# Albrecht's A, B, C and D terms from the Herzberg–Teller expansion

## Premises and conventions

- The point group is $D_{2h}$ or a subgroup, so every symmetry species is one-dimensional and real. $\Gamma_n$ is the species of a state or mode $n$, and $\Gamma_\rho$ that of the Cartesian component $\rho$.
- Vibronic states are adiabatic products of an electronic and a vibrational function. Electronic states are real and nondegenerate. The ground state $g$ is totally symmetric.
- $Q_k=(\hat a_k+\hat a_k^\dagger)/\sqrt2$ is a dimensionless normal coordinate of $g$, with vibrational quantum $\varepsilon_k$. Hence $\langle n+1|Q_k|n\rangle=\sqrt{(n+1)/2}$. The label $n_k$ means $n$ quanta in mode $k$ and none elsewhere.
- The electronic Hamiltonian $H(Q)$ includes the nuclear repulsion. At $Q=0$ it has states $|n\rangle$, energies $E_n$, electronic dipole matrix elements $\mathbf M_{mn}$ and vibronic couplings $h^k_{mn}=\langle m|\partial H/\partial Q_k|n\rangle$.
- The incident photon has energy $E$, and its field varies as $e^{-iEt/\hbar}$. The index $\sigma$ belongs to the incident polarization, $\rho$ to the scattered one.

Second-order perturbation theory in the electric-dipole coupling gives the Kramers–Heisenberg–Dirac polarizability. Here $\alpha$ denotes its resonant term from one excited electronic state $e$:

$$\alpha_{\rho\sigma}=\sum_v\frac{\langle f|M_\rho(Q)|v\rangle\langle v|M_\sigma(Q)|i\rangle}{d_v},\qquad d_v=E_{ev}-E_{gi}-E-i\gamma. \tag{1}$$

The vibrational states $i$ and $f$ belong to $g$, and $v$ belongs to $e$. All levels of $e$ have the half-width $\gamma$. $\mathbf M(Q)$ is the electronic transition moment between $g$ and $e$.

## Problem 1. The transition moment

Expand $\mathbf M(Q)$ to first order in the $Q_k$. Separate the mixing of the excited state from that of the ground state.

**Solution.** Let every $|h^k_{mn}Q_k|$ be small against the gap between the states it couples. First-order perturbation theory gives

$$|e(Q)\rangle=|e\rangle+\sum_kQ_k\sum_{s\ne e}\frac{h^k_{se}}{E_e-E_s}|s\rangle,\qquad |g(Q)\rangle=|g\rangle+\sum_kQ_k\sum_{t\ne g}\frac{h^k_{tg}}{E_g-E_t}|t\rangle.$$

The nuclear dipole drops out because $g(Q)$ and $e(Q)$ are orthogonal. The electronic dipole operator does not depend on $Q$. Collect the linear terms:

$$\mathbf M(Q)=\mathbf M_0+\sum_k\mathbf M'_kQ_k,\qquad \mathbf M_0=\mathbf M_{ge},\qquad \mathbf M'_k=\mathbf b_k+\mathbf c_k, \tag{2}$$

$$\mathbf b_k=\sum_{s\ne e}\frac{\mathbf M_{gs}\,h^k_{se}}{E_e-E_s},\qquad \mathbf c_k=\sum_{t\ne g}\frac{h^k_{gt}\,\mathbf M_{te}}{E_g-E_t}. \tag{3}$$

Through $\mathbf b_k$ the transition borrows the moment of $g\to s$. Through $\mathbf c_k$ it borrows that of $t\to e$. From here on the linear form (2) is a premise.

## Problem 2. The four terms

Insert (2) into (1) and sort the products. What remains of each term if $d_v$ does not depend on $v$?

**Solution.** The product of two moments has parts of order zero, one and two in $\mathbf M'$. The linear part splits into $\mathbf b$ and $\mathbf c$. Thus $\alpha=A+B+C+D$, with

$$A_{\rho\sigma}=M_{0\rho}M_{0\sigma}\sum_v\frac{\langle f|v\rangle\langle v|i\rangle}{d_v}, \tag{4}$$

$$B_{\rho\sigma}=\sum_{k,v}\frac{b_{k\rho}M_{0\sigma}\langle f|Q_k|v\rangle\langle v|i\rangle+M_{0\rho}b_{k\sigma}\langle f|v\rangle\langle v|Q_k|i\rangle}{d_v}, \tag{5}$$

$$C_{\rho\sigma}=\sum_{k,v}\frac{c_{k\rho}M_{0\sigma}\langle f|Q_k|v\rangle\langle v|i\rangle+M_{0\rho}c_{k\sigma}\langle f|v\rangle\langle v|Q_k|i\rangle}{d_v}, \tag{6}$$

$$D_{\rho\sigma}=\sum_{k,l}M'_{k\rho}M'_{l\sigma}\sum_v\frac{\langle f|Q_k|v\rangle\langle v|Q_l|i\rangle}{d_v}. \tag{7}$$

In this convention $B$ carries the excited-state mixing, $C$ the ground-state mixing, and $D$ all products of two derivatives.

With a common denominator, closure $\sum_v|v\rangle\langle v|=1$ applies. Then $A$ contains $\langle f|i\rangle$, $B$ and $C$ contain $\langle f|Q_k|i\rangle$, and $D$ contains $\langle f|Q_kQ_l|i\rangle$. So $A$ becomes elastic: its Raman scattering comes from the variation of $d_v$ with $v$.

## Problem 3. Symmetry of the borrowed moment

Which modes can appear in $B$ and $C$?

**Solution.** A nonzero matrix element needs a totally symmetric integrand, and $\partial H/\partial Q_k$ transforms as $Q_k$.

- $b_{k\rho}\ne0$ needs a state $s$ with $\Gamma_k\subset\Gamma_e\otimes\Gamma_s$ and $\Gamma_s=\Gamma_\rho$.
- $c_{k\rho}\ne0$ needs a state $t$ with $\Gamma_t=\Gamma_k$ and $\Gamma_t\otimes\Gamma_e=\Gamma_\rho$.

Both routes give $\Gamma_k=\Gamma_e\otimes\Gamma_\rho$. The other factor in $B$ and $C$ is $M_{0\sigma}$, which needs $\Gamma_e=\Gamma_\sigma$. Therefore

$$\Gamma_k=\Gamma_\rho\otimes\Gamma_\sigma. \tag{8}$$

A totally symmetric mode mixes states of equal species. In a symmetry-forbidden band $\Gamma_e$ differs from every $\Gamma_\rho$. There $\mathbf M_0=0$, and $\mathbf M'$ vanishes for every totally symmetric mode.

## Problem 4. The A term

Add these premises for all later problems. Both adiabatic surfaces are harmonic, with the same normal coordinates and quanta. The minimum of $e$ lies at $Q_k=\Delta_k$, and the 0–0 energy is $E_{00}$. The state $i$ is the vibrational ground state. Find $A$ for a fundamental.

**Solution.** The upper surface has the slope $-\varepsilon_k\Delta_k$ at $Q=0$. By the Hellmann–Feynman theorem,

$$\Delta_k=-h^k_{ee}/\varepsilon_k.$$

Since $\Gamma_e\otimes\Gamma_e$ is totally symmetric, $\Delta_k=0$ for every non-totally symmetric mode. Such a mode has the same vibrational functions in both states. By orthogonality, $A$ cannot change its quantum number.

For a displaced mode $j$ put $\beta=\Delta_j/\sqrt2$ and $S=\beta^2$. Write $|\tilde v\rangle$ for the upper levels. Their annihilation operator is $\hat a_j-\beta$. The state $|0\rangle$ is its eigenstate with eigenvalue $-\beta$, a coherent state, so the weights are Poissonian:

$$P_v=|\langle\tilde v|0\rangle|^2=e^{-S}S^v/v!.$$

Project $(\hat a_j^\dagger-\beta)(\hat a_j-\beta)|\tilde v\rangle=v|\tilde v\rangle$ on $\langle0|$. This gives $\beta\langle1|\tilde v\rangle=(S-v)\langle0|\tilde v\rangle$. With $vP_v=SP_{v-1}$ and $P_{-1}=0$,

$$\langle1|\tilde v\rangle\langle\tilde v|0\rangle=\beta\,(P_v-P_{v-1}).$$

Define the line-shape function

$$\Phi(E)=\sum_v\frac{P_v}{E_{00}+v\varepsilon_j-E-i\gamma}. \tag{9}$$

With several displaced modes, $P_v$ is the product of their weights and $v\varepsilon_j$ the sum of their vibrational energies. Shift the index in the sum over $P_{v-1}$. Then (4) becomes

$$A_{\rho\sigma}(1_j)=M_{0\rho}M_{0\sigma}\frac{\Delta_j}{\sqrt2}\,\big[\Phi(E)-\Phi(E-\varepsilon_j)\big]. \tag{10}$$

A fundamental in $A$ needs an allowed transition and a displaced, hence totally symmetric, mode.

## Problem 5. The B and C terms

Find $B+C$ for the fundamental of a non-totally symmetric mode $k$. Locate its resonances.

**Solution.** Mode $k$ is undisplaced, so its quantum must come from the operator $Q_k$.

- In the first product of (5), $\langle v|i\rangle$ forces $v_k=0$.
- In the second product, $\langle f|v\rangle$ forces $v_k=1$, which adds $\varepsilon_k$ to the denominator.

Each product carries $\langle1|Q_k|0\rangle=1/\sqrt2$. The displaced modes start and end without quanta and supply the weights $P_v$. The same steps apply to (6), so

$$(B+C)_{\rho\sigma}(1_k)=\frac1{\sqrt2}\big[M'_{k\rho}M_{0\sigma}\,\Phi(E)+M_{0\rho}M'_{k\sigma}\,\Phi(E-\varepsilon_k)\big]. \tag{11}$$

At the 0–0 resonance, $E=E_{00}$, the photon enters through $\mathbf M_0$ and leaves through $\mathbf M'_k$. At the 0–1 resonance, $E=E_{00}+\varepsilon_k$, the order is reversed.

$B$ and $C$ involve the same functions of $E$ and add as amplitudes. By (8), $\mathbf M_0$ and $\mathbf M'_k$ are perpendicular. The tensor therefore has an antisymmetric part proportional to $\Phi(E)-\Phi(E-\varepsilon_k)$.

## Problem 6. Two coupled states below resonance

Let the mode $k$ of Problem 5 couple $e$ to one state $s$, with $h=h^k_{se}$. Let $E$ lie so far below both that vibrational energies and $\gamma$ are dropped from the denominators. Add the $B$ terms of the two states.

**Solution.** Now $\Phi=1/(E_n-E)$ for state $n$. By (3) the borrowed moments are $-\mathbf M_{gs}h/(E_s-E_e)$ for $e$ and $+\mathbf M_{ge}h/(E_s-E_e)$ for $s$. Both $B$ terms contain the tensor

$$T_{\rho\sigma}=M_{ge,\rho}M_{gs,\sigma}+M_{gs,\rho}M_{ge,\sigma}.$$

They have opposite signs, and their sum is

$$B^{(e)}+B^{(s)}=\frac{hT}{\sqrt2\,(E_s-E_e)}\left[\frac1{E_s-E}-\frac1{E_e-E}\right]=-\frac{hT}{\sqrt2\,(E_e-E)(E_s-E)}.$$

The sum is a symmetric tensor, and the gap has cancelled.

To check the sign, invert $H-E$ in the fixed basis $e,s$. To first order its inverse has the off-diagonal element $-hQ_k/[(E_e-E)(E_s-E)]$. Multiplication by $T$, with $\langle1|Q_k|0\rangle=1/\sqrt2$, gives the same result.

## Problem 7. The D term

Let $\mathbf M'$ vanish for the totally symmetric modes. Find the overtones, binary combinations and fundamentals in $D$. What is left of $\alpha$ in a symmetry-forbidden band?

**Solution.** The operator acting on $|i\rangle$ in (7) creates one quantum of an undisplaced mode $k$. It gives a factor $1/\sqrt2$ and shifts the line shape to $\Phi(E-\varepsilon_k)$. The other operator has three possible actions.

(a) It adds a second quantum to $k$, with $\langle2|Q_k|1\rangle=1$:

$$D_{\rho\sigma}(2_k)=\frac1{\sqrt2}M'_{k\rho}M'_{k\sigma}\,\Phi(E-\varepsilon_k). \tag{12}$$

(b) It adds a quantum to another mode $l$. Both orders contribute:

$$D_{\rho\sigma}(1_k1_l)=\frac12\big[M'_{l\rho}M'_{k\sigma}\,\Phi(E-\varepsilon_k)+M'_{k\rho}M'_{l\sigma}\,\Phi(E-\varepsilon_l)\big]. \tag{13}$$

(c) It removes the quantum, for a total factor $1/2$. The scattering is then elastic unless a displaced mode is left excited. For one quantum of $j$, the overlaps of Problem 4 give

$$D_{\rho\sigma}(1_j)=\frac{\Delta_j}{2\sqrt2}\sum_kM'_{k\rho}M'_{k\sigma}\big[\Phi(E-\varepsilon_k)-\Phi(E-\varepsilon_k-\varepsilon_j)\big]. \tag{14}$$

None of these has a 0–0 resonance. The number of non-totally symmetric quanta in $f$ is zero for $A$, one for $B$ and $C$, and zero or two for $D$.

In a symmetry-forbidden band $A=B=C=0$, so $\alpha=D$. It contains the first overtones and binary combinations of the modes with $\mathbf M'_k\ne0$, while their fundamentals are absent. Totally symmetric fundamentals appear through (14).

## Problem 8. Depolarization

Take randomly oriented molecules and incident light polarized along the unit vector $\mathbf n$. Define the line strength $W=\sum_{\rho\sigma}|\alpha_{\rho\sigma}|^2$. Find the depolarization ratio $r=I_\perp/I_\parallel$ for a tensor with one diagonal element, and for (11) with $\mathbf M_0$ along $y$ and $\mathbf M'_k$ along $z$.

**Solution.** Up to a common factor, $I_\parallel=\langle|\mathbf n\cdot\alpha\mathbf n|^2\rangle$, averaged over the directions of $\mathbf n$ in the molecular frame. The sum over three orthogonal scattered polarizations is $\langle|\alpha\mathbf n|^2\rangle=W/3$. The two perpendicular ones are equivalent on average, so

$$I_\perp=\tfrac12\left(W/3-I_\parallel\right).$$

The averages needed are $\langle n_z^4\rangle=1/5$ and $\langle n_y^2n_z^2\rangle=1/15$.

One diagonal element gives $I_\parallel=W/5$ and $I_\perp=W/15$, hence $r=1/3$.

For (11) put $u=\alpha_{zy}$ and $w=\alpha_{yz}$. Then $W=(|u+w|^2+|u-w|^2)/2$, and

$$I_\parallel=\frac{|u+w|^2}{15},\qquad I_\perp=\frac{|u+w|^2}{20}+\frac{|u-w|^2}{12},$$

$$r=\frac34+\frac54\left|\frac{\Phi(E)-\Phi(E-\varepsilon_k)}{\Phi(E)+\Phi(E-\varepsilon_k)}\right|^2. \tag{15}$$

Without displaced modes $\Phi$ has a single pole, and

$$r=\frac34+\frac{5\,\varepsilon_k^2}{16\left[(E-E_{00}-\varepsilon_k/2)^2+\gamma^2\right]}.$$

This tends to $3/4$ at large detuning. For $\gamma\ll\varepsilon_k$ it equals 2 at either resonance. It peaks midway between them, where the real parts of $u$ and $w$ cancel in the symmetric part.

## Problem 9. A naphthalene model: modes and moments

Model naphthalene as a planar $\mathrm{C_{10}H_8}$ frame of two fused hexagons with $D_{2h}$ symmetry. Take $x$ normal to the plane, $y$ along the long axis and $z$ along the central C–C bond. Then $y$, $z$ and $yz$ transform as $B_{2u}$, $B_{1u}$ and $B_{3g}$.

Keep four electronic states with assumed species: $g$ ($A_g$), $e$ ($B_{2u}$, the model's $L_b$), $s$ ($B_{1u}$, the model's $L_a$) and $t$ ($B_{3g}$). Keep two $b_{3g}$ modes, numbered 1 and 2, and one $a_g$ mode, numbered 3. All values and signs below are assumed, so the results are those of the model.

| Parameter | Assumed value |
|---|---|
| $M_0$, along $y$ | 0.1 debye |
| $M_{gs}$, along $z$ | 2 debye |
| $M_{te}$, along $z$ | 2 debye |
| $E_s-E_e$ | 4000 cm⁻¹ |
| $E_t-E_g$ | 40000 cm⁻¹ |
| $\varepsilon_1$, $\varepsilon_2$, $\varepsilon_3$ | 500, 1100, 1400 cm⁻¹ |
| $h^1_{se}=h^1_{gt}$ | 300 cm⁻¹ |
| $h^2_{se}=h^2_{gt}$ | 200 cm⁻¹ |
| $\Delta_3$ | 1 |
| $\gamma$ | 50 cm⁻¹ |

Energies are quoted as wavenumbers. Which modes of the frame can mix $L_b$ with $L_a$, and how many are there? Find the borrowed moments and the strengths of the 0–1 absorption lines relative to the origin.

**Solution.** Since $B_{2u}\otimes B_{1u}=B_{3g}$, the mixing modes are $b_{3g}$. The same modes mix $g$ with $t$.

Four operations leave atoms in place: the identity, $C_2(z)$, $\sigma(xz)$ and $\sigma(yz)$. They fix 18, 2, 2 and 18 atoms. The Cartesian displacements then have the characters $54,-2,2,18$, and $B_{3g}$ has $1,-1,-1,1$. The multiplicity is $(54+2-2+18)/8=9$. Removing the rotation about $x$ leaves 8 vibrations, of which the model keeps two.

The four states have different species, so mode 3 mixes none of them and $\mathbf M'_3=0$. For modes 1 and 2, (3) gives moments along $z$:

$$b_k=-\frac{M_{gs}h^k_{se}}{E_s-E_e},\qquad c_k=-\frac{h^k_{gt}M_{te}}{E_t-E_g}.$$

The origin has the squared moment $P_0M_0^2$ and is polarized along $y$. The line to $1_k$ has $P_0M_k'^2/2$ and is polarized along $z$.

| Mode | $b_k$ (debye) | $c_k$ (debye) | $M'_k$ (debye) | $M_k'^2/2M_0^2$ |
|---|---|---|---|---|
| 1 | −0.150 | −0.0150 | −0.165 | 1.36 |
| 2 | −0.100 | −0.0100 | −0.110 | 0.605 |

The numerators of $b_k$ and $c_k$ are equal here, so $C/B=(E_s-E_e)/(E_t-E_g)$, which is 0.10. The induced absorption line of mode 1 is stronger than the origin.

## Problem 10. The naphthalene model: Raman lines near $L_b$

Assign the lines $1_3$, $1_1$, $1_2$, $2_1$ and $1_11_2$ to Albrecht terms. Evaluate the resonant $L_b$ term (1) at the detunings $\delta=E-E_{00}=0$, $\varepsilon_1/2$, $\varepsilon_1$ and $\varepsilon_2$. Compare the overtone $2_1$ with its fundamental.

**Solution.** Mode 3 is the displaced mode in (9), with $S$ equal to 0.50.

- The $a_g$ fundamental has a $yy$ element from $A$, by (10), and a $zz$ element from $D$, by (14). Their strengths add in $W$.
- The $b_{3g}$ fundamentals have $zy$ and $yz$ elements from $B+C$, by (11).
- The overtone and the combination have a $zz$ element from $D$, by (12) and (13). Both have $r=1/3$.

The table lists $\sqrt W/4\pi\epsilon_0$ in Å³ for each contribution, with $\epsilon_0$ the vacuum permittivity. Its last row is the pure number $r$ from (15).

| Line | Term | $\delta=0$ | $\delta=\varepsilon_1/2$ | $\delta=\varepsilon_1$ | $\delta=\varepsilon_2$ |
|---|---|---|---|---|---|
| $1_3$ | $A$ | 0.432 | 0.0976 | 0.0590 | 0.0604 |
| $1_3$ | $D$ | 0.0544 | 0.113 | 0.589 | 0.276 |
| $1_1$ | $B+C$ | 0.718 | 0.195 | 0.715 | 0.0465 |
| $1_2$ | $B+C$ | 0.476 | 0.0887 | 0.0568 | 0.476 |
| $2_1$ | $D$ | 0.135 | 0.251 | 1.18 | 0.0579 |
| $1_11_2$ | $D$ | 0.0953 | 0.158 | 0.562 | 0.560 |
| $r(1_1)$ | $B+C$ | 1.94 | 23.3 | 1.95 | 15.1 |

The fundamental $1_1$ is stronger at its 0–0 and 0–1 resonances than midway between them. At both resonances $r$ is close to 2. Midway it rises to 23.3, because the antisymmetric part dominates.

The $a_g$ fundamental comes mainly from $A$ at $\delta=0$ and mainly from $D$ at $\delta=\varepsilon_1$.

For the overtone, (11) and (12) give

$$\frac{W(2_1)}{W(1_1)}=\left(\frac{M'_1}{M_0}\right)^2\frac{|\Phi(E-\varepsilon_1)|^2}{|\Phi(E)|^2+|\Phi(E-\varepsilon_1)|^2}.$$

The ratio is 0.0353 at $\delta=0$ and 2.71 at $\delta=\varepsilon_1$. Its upper bound $(M'_1/M_0)^2$ is 2.72, twice the absorption ratio of Problem 9. Tuning from the origin to the induced line thus makes the overtone stronger than its fundamental.

The overtone $2_1$ has no peak at the origin but rises above the fundamental $1_1$ at the 0–1 resonance, $\delta=\varepsilon_1=$ 500 cm⁻¹. The plot shows $\sqrt W/4\pi\epsilon_0$ of both lines against the detuning, for $\gamma=$ 50 cm⁻¹ and the other parameters of Problem 9. The fundamental has two peaks of nearly equal height, one from each product in (11).

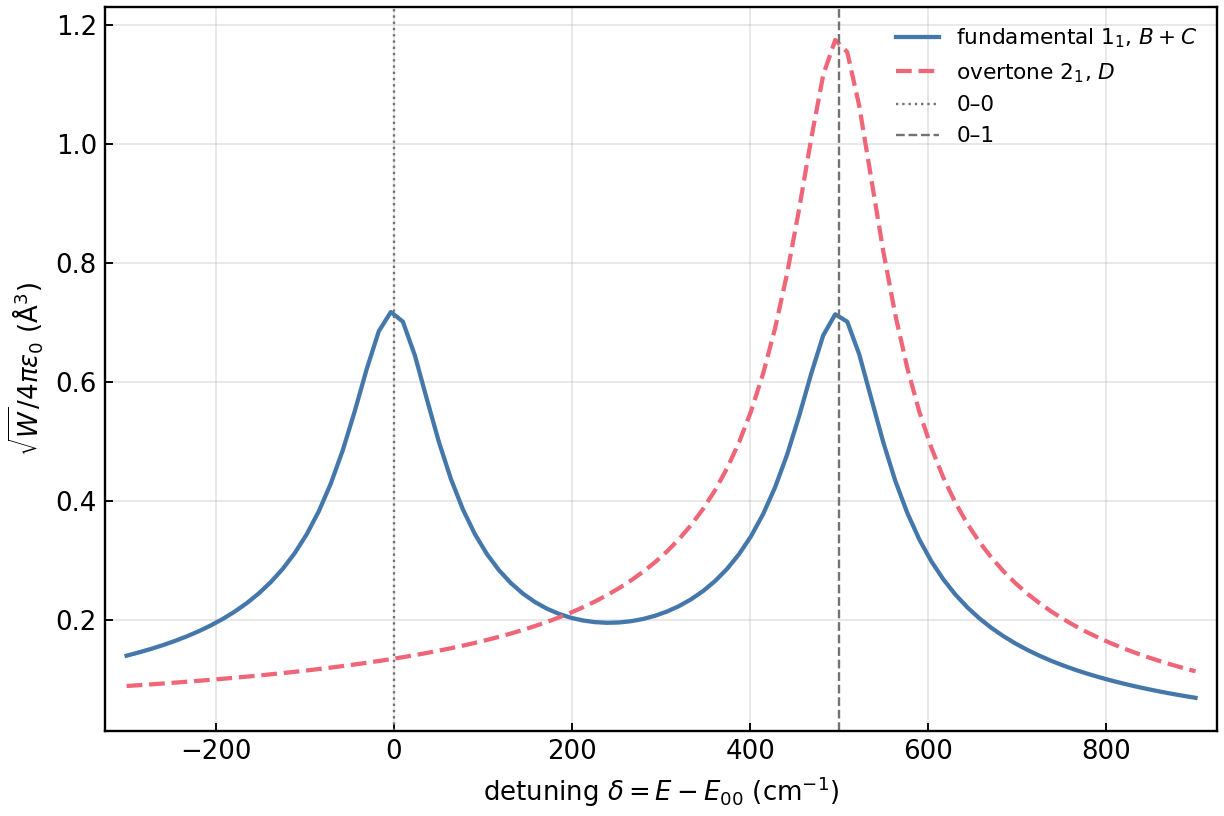

As $M_0\to0$ at fixed $M'_k$, the $A$ amplitude vanishes as $M_0^2$ and the $b_{3g}$ fundamental amplitudes vanish as $M_0$. The $D$ rows are unchanged, and the model's $L_b$ band scatters as the forbidden band of Problem 7.